# Helicon dispersion, damping and the Doppler-shifted edge

## Model and conventions

I take an unbounded, uncompensated conductor with one isotropic parabolic band of holes, of charge $+e$ with $e>0$, mass $m$ and density $n$, on a fixed neutralising background. The holes are at zero temperature and have two spin states with no Zeeman splitting. Their Fermi energy is $\varepsilon_F=\hbar^2k_F^2/2m=mv_F^2/2$, and scattering enters through one constant relaxation time $\tau$. The static field is $\mathbf B=B\hat{\mathbf z}$ with $B>0$. In SI units I define

$$\omega_c=\frac{eB}{m},\qquad d^2=\frac{m}{\mu_0ne^2},\qquad\text{so that}\qquad \omega_cd^2=\frac{B}{\mu_0ne}.$$

Wave quantities vary as $\exp(i\mathbf q\cdot\mathbf r-i\omega t)$, with real $\mathbf q$ at an angle $\theta$ to $\mathbf B$. Decay in time means $\operatorname{Im}\omega<0$. The circular components of a vector are $V_\pm=V_x\pm iV_y$. A free hole obeys $\dot v_+=-i\omega_cv_+$, so a wave with $E_-=0$ and $\operatorname{Re}\omega>0$ rotates in the same sense as the holes.

I omit the displacement current and the equilibrium magnetisation current. Maxwell's equations for the wave fields $\mathbf E$ and $\mathbf b$ are then

$$\mathbf q\times\mathbf E=\omega\mathbf b,\qquad i\mathbf q\times\mathbf b=\mu_0\mathbf j. \tag{1}$$

They imply $\mathbf q\cdot\mathbf j=0$ and

$$q^2\mathbf E-\mathbf q(\mathbf q\cdot\mathbf E)=i\omega\mu_0\mathbf j. \tag{2}$$

For $\mathbf q$ along $\mathbf B$, rotational symmetry about the field gives $j_+=\sigma_+E_+$, and (2) becomes

$$q^2=i\omega\mu_0\,\sigma_+(q,\omega). \tag{3}$$

I find the current first from the Boltzmann equation and then from transitions between Landau levels.

## Route 1: the kinetic equation on the Fermi sphere

I write the distribution as $f_0(\varepsilon)-f_0'(\varepsilon)\,g(\mathbf v)$ and let it relax towards the Fermi function $f_0$. The magnetic force of the wave drops out at first order, because $\mathbf v\times\mathbf b$ is perpendicular to $\partial f_0/\partial\mathbf v$. With $\phi$ the azimuth of $\mathbf v$ about the field, the static Lorentz force contributes $(e/m)(\mathbf v\times\mathbf B)\cdot\partial_{\mathbf v}=-\omega_c\partial_\phi$. The linearised Boltzmann equation and the current are

$$\left(\frac1\tau-i\omega+i\mathbf q\cdot\mathbf v-\omega_c\partial_\phi\right)g=e\mathbf E\cdot\mathbf v,\qquad \mathbf j=\frac{3ne}{mv_F^2}\langle\mathbf v g\rangle. \tag{4}$$

The brackets average over the Fermi sphere, $3n/mv_F^2$ is the density of states there, and $n=k_F^3/3\pi^2$.

### Local regime at any angle

For $qv_F\tau\ll1$ I drop $i\mathbf q\cdot\mathbf v$ against $1/\tau$. I multiply (4) by $\mathbf v$ and average, using $\langle v_iv_j\rangle=v_F^2\delta_{ij}/3$. An integration by parts with $\partial_\phi\mathbf v=\hat{\mathbf z}\times\mathbf v$ handles the magnetic term, and I obtain

$$\mathbf E=\rho_0\,\mathbf j+\rho_H\,\hat{\mathbf z}\times\mathbf j,\qquad \rho_0=\frac{m}{ne^2}\left(\frac1\tau-i\omega\right),\qquad \rho_H=\frac{B}{ne}. \tag{5}$$

The Hall coefficient $\rho_H/B=1/ne$ is positive. I insert (5) into Faraday's law. Since $\mathbf q\cdot\mathbf j=0$, I have $\mathbf q\times(\hat{\mathbf z}\times\mathbf j)=-q\cos\theta\,\mathbf j$, and Ampère's law gives $\mathbf q\times\mathbf j=-iq^2\mathbf b/\mu_0$. Therefore

$$\omega\mathbf b=-\frac{i\rho_0q^2}{\mu_0}\,\mathbf b-\frac{\rho_Hq\cos\theta}{\mu_0}\;i\mathbf q\times\mathbf b.$$

On vectors transverse to $\mathbf q$, the operator $i\mathbf q\times$ has the eigenvalues $\pm q$, with circularly polarised eigenvectors. For $\cos\theta\ne0$ I choose the one with $\operatorname{Re}\omega>0$ and move the term in $\omega$ contained in $\rho_0$ to the left:

$$\omega=\frac{q^2d^2}{1+q^2d^2}\left(\omega_c|\cos\theta|-\frac i\tau\right). \tag{6}$$

The condition $\operatorname{Re}\omega\ll\omega_c|\cos\theta|$ is thus the same as $qd\ll1$. Under it the helicon obeys

$$\boxed{\operatorname{Re}\omega=\frac{Bq^2|\cos\theta|}{\mu_0ne},\qquad \frac{\operatorname{Im}\omega}{\operatorname{Re}\omega}=-\frac{1}{\omega_c\tau|\cos\theta|}.} \tag{7}$$

The mass has cancelled from the frequency. The wave is weakly damped when $\omega_c\tau|\cos\theta|\gg1$, and along the field the damping ratio has the size $1/\omega_c\tau$.

### Nonlocal regime along the field

For $\mathbf q=q\hat{\mathbf z}$ I keep the term $iqv_z$. The drive is $\mathbf E\cdot\mathbf v=(E_+v_-+E_-v_+)/2$, and $v_-\propto e^{-i\phi}$ is an eigenfunction of $-\omega_c\partial_\phi$ with eigenvalue $i\omega_c$. The part of $g$ driven by $E_+$ is therefore

$$g=\frac{eE_+v_-}{2i(\Delta+qv_z)},\qquad \Delta=\omega_c-\omega-\frac i\tau.$$

With $u=v_z/v_F$ and $v_+v_-=v_F^2(1-u^2)$, the average in (4) gives

$$\sigma_+=\frac{ne^2}{im\Delta}F(x),\qquad x=\frac{qv_F}{\Delta},$$

$$F(x)=\frac34\int_{-1}^{1}\frac{1-u^2}{1+xu}\,du=\frac{3}{2x^2}\left[1-\frac{1-x^2}{2x}\ln\frac{1+x}{1-x}\right]. \tag{8}$$

I take the principal logarithm and $\operatorname{Im}\omega>-1/\tau$, and I reach real $x$ from the upper half-plane. Equation (3) becomes

$$q^2d^2\Delta=\omega F(x). \tag{9}$$

Expanding the integrand gives $F=1+x^2/5+\dots$, and $F=1$ returns (6) at $\theta=0$. Along the field the local result therefore needs $qv_F\ll|\Delta|$, whatever the value of $qv_F\tau$.

For $|\omega|\ll\omega_c$ I drop $\omega$ from $\Delta$, which makes (9) explicit:

$$\frac{\omega}{\omega_H}=\frac{1-i\gamma}{F\big(x_0/(1-i\gamma)\big)},\qquad \omega_H=\frac{Bq^2}{\mu_0ne},\quad x_0=\frac{qv_F}{\omega_c},\quad \gamma=\frac1{\omega_c\tau}. \tag{10}$$

To first order in $\gamma$ and in $x_0^2$, the frequency is $\omega_H(1-x_0^2/5)$ and the damping ratio is $-\gamma(1+2x_0^2/5)$.

### The edge

I now let $\tau\to\infty$ and look for real solutions with $0<\omega<\omega_c$. For $0<x\le1$ the function $F$ is real and positive. With $\eta=1-\omega/\omega_c$ and $\kappa=\omega_cd/v_F$, equation (9) reads

$$\kappa^2x^2\eta^3=(1-\eta)F(x).$$

As $\eta$ goes from 0 to 1, the left side rises from zero and the right side falls to zero. There is thus one undamped solution for each such $x$.

For $x>1$ the pole $u=-1/x$ lies inside the range of integration. It belongs to holes that move against the wave and see it at their cyclotron frequency, $\omega-qv_z=\omega_c$. The logarithm in (8) acquires the imaginary part $\pi$, so

$$\operatorname{Im}F=\frac{3\pi}{4x}\left(1-\frac1{x^2}\right)>0. \tag{11}$$

The left side of (9) is real and the right side is not, so no undamped solution exists. The undamped branch ends at $x=1$:

$$\boxed{qv_F=\omega_c-\omega.} \tag{12}$$

There $F=\frac34\int_{-1}^1(1-u)\,du=\frac32$, and the end point obeys $\kappa^2\eta^3=\frac32(1-\eta)$. For $\kappa\ll1$ this gives $1-\eta\simeq2\kappa^2/3$, or

$$q_E\simeq\frac{eB}{\hbar k_F},\qquad \omega_E\simeq\frac23\,\frac{Bq_E^2}{\mu_0ne}=\frac{2eB^3}{3\mu_0n\hbar^2k_F^2}. \tag{13}$$

In this limit the end point is also independent of the mass, and its frequency is two thirds of the local value at the same wave number.

## Route 2: transitions between Landau levels

The kinetic momentum $\boldsymbol\pi=\mathbf p-e\mathbf A$ obeys $[\pi_x,\pi_y]=i\hbar eB$. Hence $a=\pi_+/\sqrt{2\hbar eB}$ satisfies $[a,a^\dagger]=1$, and

$$v_+=\sqrt{\frac{2\hbar\omega_c}{m}}\,a,\qquad v_-=v_+^\dagger,\qquad \varepsilon_{Nk}=\hbar\omega_c\left(N+\tfrac12\right)+\frac{\hbar^2k^2}{2m}.$$

Here $N=0,1,2,\dots$ and $k$ is the wave number along the field. Each level holds $eB/\pi\hbar$ states per unit area, spin included. I abbreviate the sum over states per unit volume as

$$\mathcal S[\,\cdot\,]=\frac{eB}{\pi\hbar}\sum_N\int\frac{dk}{2\pi}[\,\cdot\,],\qquad n=\mathcal S[f_0].$$

### Response of the density matrix

I describe the wave by a vector potential $\delta\mathbf A$, with $\mathbf E=i\omega\,\delta\mathbf A$. For $\mathbf q$ along the field, the component $\delta A_+$ adds $H'=-\tfrac12e\,\delta A_+v_-e^{iqz}$ to the Hamiltonian. This operator raises $N$ by one, adds $q$ to $k$ and leaves the guiding centre unchanged. It connects $\alpha=(N,k-q/2)$ to $\beta=(N+1,k+q/2)$, with

$$\left|(v_-e^{iqz})_{\beta\alpha}\right|^2=\frac{2\hbar\omega_c}{m}(N+1),\qquad \frac{\varepsilon_\beta-\varepsilon_\alpha}{\hbar}=\Omega_k=\omega_c+\frac{\hbar qk}{m}.$$

I let the density matrix $D$ relax towards the equilibrium of the instantaneous Hamiltonian $H$:

$$\partial_tD+\frac i\hbar[H,D]=-\frac{D-f_0(H)}{\tau}.$$

I write $D=f_0(H)+D_1$. The current carried by $f_0(H)$, including the term in $\delta\mathbf A$ of the velocity operator, is the equilibrium magnetisation current that I omitted from (1). First-order perturbation theory gives $f_0(H)$ the matrix element $H'_{\beta\alpha}(f_\beta-f_\alpha)/\hbar\Omega_k$, where $f_\alpha=f_0(\varepsilon_\alpha)$. Its time derivative drives $D_1$:

$$\left[\frac1\tau+i(\Omega_k-\omega)\right](D_1)_{\beta\alpha}=\frac{eE_+}{2}\,(v_-e^{iqz})_{\beta\alpha}\,\frac{f_\alpha-f_\beta}{\hbar\Omega_k}.$$

The current $j_+$ is the trace of $D_1\,ev_+e^{-iqz}$ per unit volume, so

$$\sigma_+=\frac{e^2\omega_c}{m}\,\mathcal S\!\left[\frac{(N+1)(f_\alpha-f_\beta)}{\Omega_k\,[1/\tau+i(\Omega_k-\omega)]}\right]. \tag{14}$$

### Dispersion and damping from a sum rule

At $q=0$ every transition has the frequency $\omega_c$. The remaining sum telescopes, $\sum_N(N+1)(f_N-f_{N+1})=\sum_Nf_N$, and gives the density $n$ for any filling of the levels. The component $\delta A_-$ lowers $N$ and gives the same result with the sign of $\omega_c$ reversed.

A uniform $\delta A_z$ shifts $k$ and changes $f_0(H)$ by $-e\,\delta A_zv_zf_0'$. It drives $D_1=-eE_zv_zf_0'/(1/\tau-i\omega)$, and an integration by parts in $k$ gives $\mathcal S[-v_z^2f_0']=n/m$. The three conductivities are

$$\sigma_\pm=\frac{ne^2/m}{1/\tau-i\omega\pm i\omega_c},\qquad \sigma_{zz}=\frac{ne^2/m}{1/\tau-i\omega}. \tag{15}$$

Their inverses are $\rho_0\pm i\rho_H$ and $\rho_0$, with $\rho_0$ and $\rho_H$ as defined in (5).

For $qv_F\tau\ll1$ I use this uniform response at any angle. I put $\mathbf q=q(\sin\theta,0,\cos\theta)$. The current lies in the plane spanned by $(\cos\theta,0,-\sin\theta)$ and $\hat{\mathbf y}$, and projecting (2) on these two vectors gives the condition

$$\det\begin{pmatrix}\rho_0-i\omega\mu_0/q^2&-\rho_H\cos\theta\\ \rho_H\cos\theta&\rho_0-i\omega\mu_0/q^2\end{pmatrix}=0.$$

Its roots satisfy $\mu_0\omega=q^2(\pm\rho_H\cos\theta-i\rho_0)$. The one with positive real part is $\omega(1+q^2d^2)=q^2d^2(\omega_c|\cos\theta|-i/\tau)$. This is (6), and $qd\ll1$ gives the frequency and damping (7).

For electrons the sense of gyration is reversed, which exchanges $\sigma_+$ and $\sigma_-$. Their helicon has the same frequency and the opposite rotation. When $|\omega|$ and $1/\tau$ are small against each cyclotron frequency, independent hole and electron pockets add up, to first order in these small ratios, to

$$\sigma_+=\frac{e}{iB}\left[n_h-n_e+\left(\omega+\frac i\tau\right)\left(\frac{n_h}{\omega_{ch}}+\frac{n_e}{\omega_{ce}}\right)\right],$$

where $\omega_{ch}$ and $\omega_{ce}$ are the two cyclotron frequencies. Along the field, $n$ in the frequency (7) then becomes $|n_h-n_e|$, provided $|n_h-n_e|\gg|\omega+i/\tau|\,(n_h/\omega_{ch}+n_e/\omega_{ce})$.

### The edge from energy conservation

As $\tau\to\infty$, the real part of (14) becomes a sum of terms $\pi\delta(\Omega_k-\omega)$. For $0<\omega<\omega_c$ a photon is absorbed at $k=-k_r$, where

$$k_r=\frac{m(\omega_c-\omega)}{\hbar q}.$$

The initial state has a wave number of magnitude $k_r+q/2$ and must be occupied. The largest occupied wave number belongs to $N=0$ and equals $mv_0/\hbar$, with $v_0^2=v_F^2-\hbar\omega_c/m$. Absorption therefore requires $k_r+q/2\le mv_0/\hbar$. This can be met provided $\varepsilon_F+\hbar\omega\ge\frac32\hbar\omega_c$, and absorption then begins at the smaller root $q$ of

$$qv_0-\frac{\hbar q^2}{2m}=\omega_c-\omega. \tag{16}$$

At this threshold the initial state lies at the Fermi level and the final state lies $\hbar\omega$ above it, so the Pauli principle allows the transition.

For $\hbar\omega_c\ll\varepsilon_F$ and $q\ll k_F$, equation (16) reduces to the edge (12). When also $\omega\ll\omega_c$, the zero-point energy in $v_0$ and the recoil term each raise the threshold wave number by the fraction $\hbar\omega_c/4\varepsilon_F$. The total first-order shift is $\hbar\omega_c/2\varepsilon_F$.

### The end point from many levels

I keep $\hbar\omega_c\ll\varepsilon_F$ and $q\ll k_F$, and add the premise that the level index is continuous, so that the sum over $N$ in (14) becomes an integral. The difference $f_\alpha-f_\beta$ equals the sign of $\Omega_k$ when the mean of the two energies lies within $\hbar|\Omega_k|/2$ of $\varepsilon_F$, and it vanishes otherwise. This window holds $|\Omega_k|/\omega_c$ levels, centred on $N+1=\hbar(k_F^2-k^2)/2eB$. The factor $\Omega_k$ cancels, leaving

$$\sigma_+=\frac{e^2}{4\pi^2m}\int_{-k_F}^{k_F}\frac{(k_F^2-k^2)\,dk}{1/\tau+i(\omega_c-\omega+\hbar qk/m)}. \tag{17}$$

For $\tau\to\infty$ the real part of (17) vanishes if $k_r>k_F$. If $k_r<k_F$ it equals $e^2(k_F^2-k_r^2)/4\pi\hbar q$, which is the absorption given by (11). This value is an average over the levels. At resonance the window holds $\omega/\omega_c<1$ levels, so for $\tau\to\infty$ the discrete sum (14) absorbs in those intervals of $q$ in which a level lies inside the window, and not between them.

At $k_r=k_F$ the denominator is $i(\omega_c-\omega)(1+k/k_F)$, and the integral equals $2k_F^3/i(\omega_c-\omega)$. With $n=k_F^3/3\pi^2$, equation (3) gives $\omega=\frac23q^2d^2(\omega_c-\omega)$, which is (13) for $\omega\ll\omega_c$. The substitution $k=k_Fu$ turns (17) into (8), so with a continuous level index the two routes agree on the whole branch.

I test the replacement of the sum below the threshold, for $\omega\to0$ and $\tau\to\infty$. Integrating (14) over $k$ level by level gives, in place of $F(x_0)$,

$$\frac{3}{2\nu}\sum_Nu_N\left[\frac{N+1}{(1+s)^2-x_0^2u_N^2}-\frac{N}{(1-s)^2-x_0^2u_N^2}\right].$$

Here $\nu=\varepsilon_F/\hbar\omega_c$, $s=x_0^2/4\nu$ and $u_N^2=1-(N+\frac12)/\nu$, and the sum runs over the occupied levels. For $\nu$ = 100 and $x_0$ = 0.8 it is 1.1851, against 1.1851 from (8).

## Numbers for a model metal

I take a model of a bulk wiring metal with a hole-like Hall coefficient. Its assumed parameters are $n$ = 6 × 10²⁸ m⁻³, $m/m_e$ = 1 and $\tau$ = 50 ps, and all the following values belong to this model. At $B$ = 5 T it has $\omega_c\tau$ = 44.0, $v_F$ = 1.40 × 10⁶ m/s, $d$ = 21.7 nm and $\kappa$ = 0.0136.

A wavelength of 10 mm gives $qv_F\tau$ = 0.0440. Along the field, (7) then gives $\operatorname{Re}\omega$ = 163 s⁻¹ and a damping ratio of size 0.0227.

The collisionless branch ends at $q_E$ = 6.27 × 10⁵ m⁻¹ and $\omega_E$ = 1.09 × 10⁸ s⁻¹, where $\omega_E/\omega_c$ = 1.23 × 10⁻⁴. The quantum shift of the threshold is the fraction 5.18 × 10⁻⁵ of $q_E$. With the finite $\tau$, equation (10) gives:

| $qv_F/\omega_c$ | $\operatorname{Re}\omega/\omega_H$ | $-\operatorname{Im}\omega/\operatorname{Re}\omega$ | Damping ratio in units of $1/\omega_c\tau$ |
|---|---|---|---|
| 0.1 | 0.998 | 0.0228 | 1.00 |
| 0.5 | 0.947 | 0.0255 | 1.12 |
| 0.9 | 0.784 | 0.0418 | 1.84 |
| 1.0 | 0.686 | 0.0823 | 3.62 |
| 1.5 | 0.567 | 0.794 | 34.9 |

For the last row, (10) gives a ratio of 0.784 at $\gamma\to0$. The damping there comes mostly from the Doppler-shifted resonance and survives the removal of scattering.

Equation (10) carries the damping ratio through the edge (12), and I plot it against $qv_F/\omega_c$ for $\mathbf q$ along the field at $B$ = 5 T, with the model's $\tau$ = 50 ps and with $\tau$ = 10 ps and 500 ps. Well below the edge each curve lies at its collisional value $1/\omega_c\tau$. The rise near $qv_F=\omega_c$ sharpens as $\tau$ grows, and beyond it the curves draw together, because the resonant damping needs no scattering.

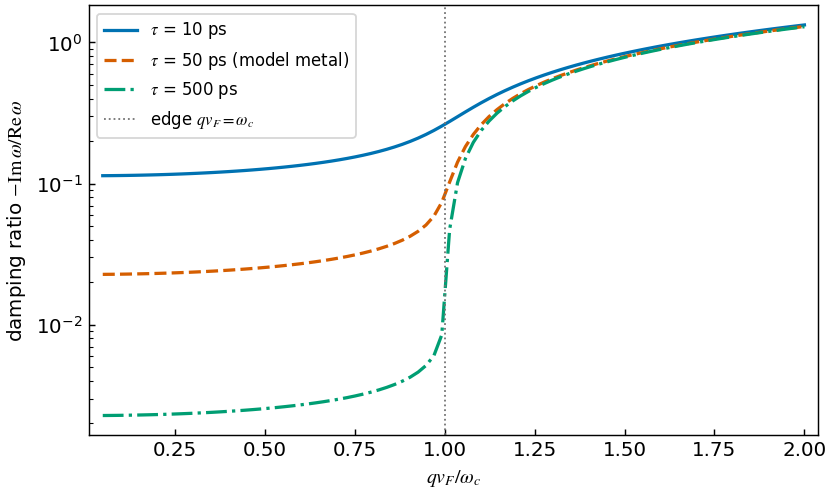

## What each route assumes

**Both routes** assume linear response of an unbounded, degenerate, isotropic parabolic band with one constant $\tau$, and Maxwell's equations in the form (1). Equation (7) uses $qd\ll1$, and weak damping uses $\omega_c\tau|\cos\theta|\gg1$. Locality is imposed by $qv_F\tau\ll1$ at oblique angles and by $qv_F\ll|\Delta|$ along the field. The sharp edge (12) is derived for $\mathbf q$ along $\mathbf B$, $0<\omega<\omega_c$ and $\tau\to\infty$. The factor $2/3$ in (13) uses the spherical Fermi surface and $\kappa\ll1$.

**Route 1** assumes that a distribution over classical orbits describes the holes, with quantum statistics entering through $f_0$. Its collision term relaxes the distribution towards the unperturbed equilibrium. The edge appears as the entry of a pole into the range of velocities on the Fermi sphere.

**Route 2** assumes independent particles in Landau levels and a density matrix that relaxes towards $f_0(H)$. Its derivation of (7) places no condition on the number of occupied levels, because the sum over $N$ telescopes. Its threshold (16) follows from the selection rule, energy conservation and the Pauli principle. To reach (12), (13) and (17) it adds $\hbar\omega_c\ll\varepsilon_F$ and $q\ll k_F$, and for the last two it treats the level index as continuous.